Hi Nokuthula,

You asked how far in we can move the right-hand wall of the grid if the first excited level may rise by at most 3 millihartree. Put it at the rightmost black dot in panel (b). The curves are Numerov solutions for our Morse model (unit mass, atomic units), all started from zero at the left wall.

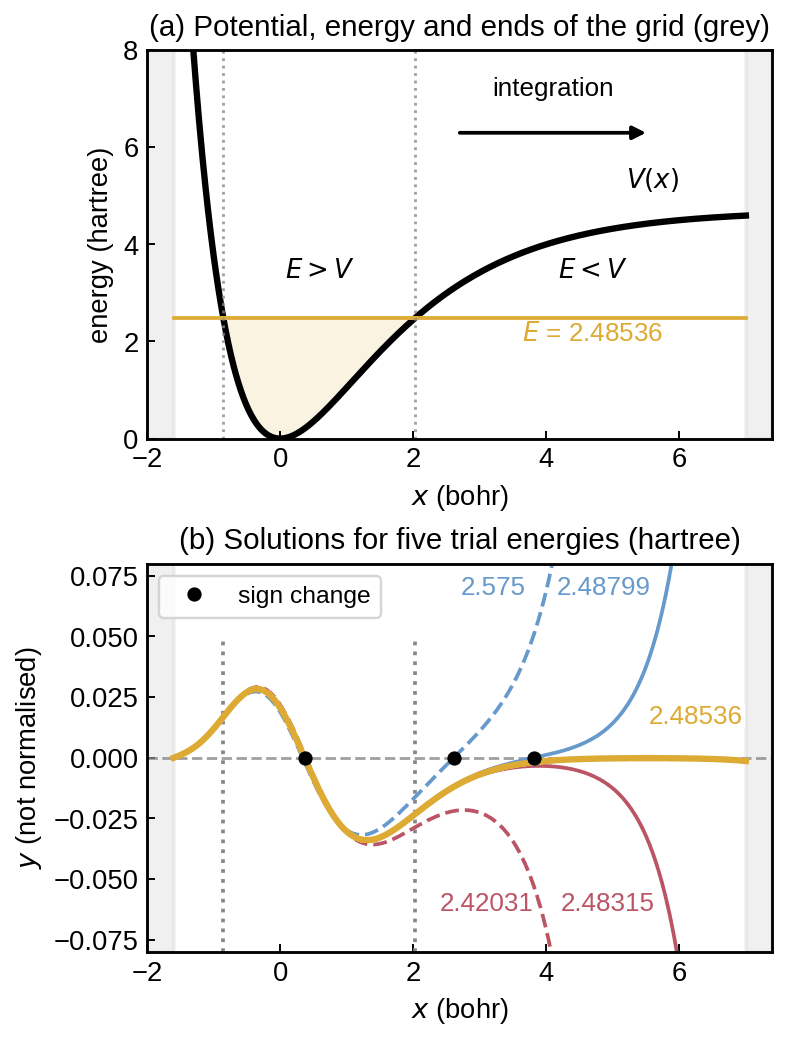

Panel (a) sets the scale: beyond the right dotted line the level lies under the potential, so a wall there cuts only the decaying tail.

The blue curves in (b) give the cost. Where a solution returns to zero, a hard wall could stand without changing it. Each blue curve, cut at its last dot, is therefore the exact one-node state of a shorter box, and its label is that box's energy. Against the yellow level, the solid curve costs 2.6 millihartree and the dashed one 90.

The red curves add the sign of the error. They turn away before reaching the axis a second time, so no right wall gives a one-node state at those energies. Shortening the box can only push the level up.

The spacing of the two outer dots shows how fast the cost falls: about 1.2 bohr buys a factor of 34. The shift should follow the square of the tail, $e^{-2\kappa\,\Delta x}$, with $\Delta x$ the wall displacement and $\kappa=\sqrt{2(V-E)}$. Midway between those dots, panel (a) gives $V-E\approx1.1$ hartree, so $\kappa\approx1.5$ bohr$^{-1}$ and the factor is $e^{3.6}\approx37$. That is close enough to trust the rule for small changes of the wall position.

This choice is for the first excited level only. The next one lies at 3.63 hartree; lay a ruler across (a) at that height and you'll see how little forbidden region the new wall would leave it. If you need that level too, keep the wall at 7 bohr.

Best,
Matteo

Time and hardware: the calculation behind this needed 0.01 s on one thread of Intel Xeon at 2.6 GHz. The host was shared with other jobs, which can slow a run.
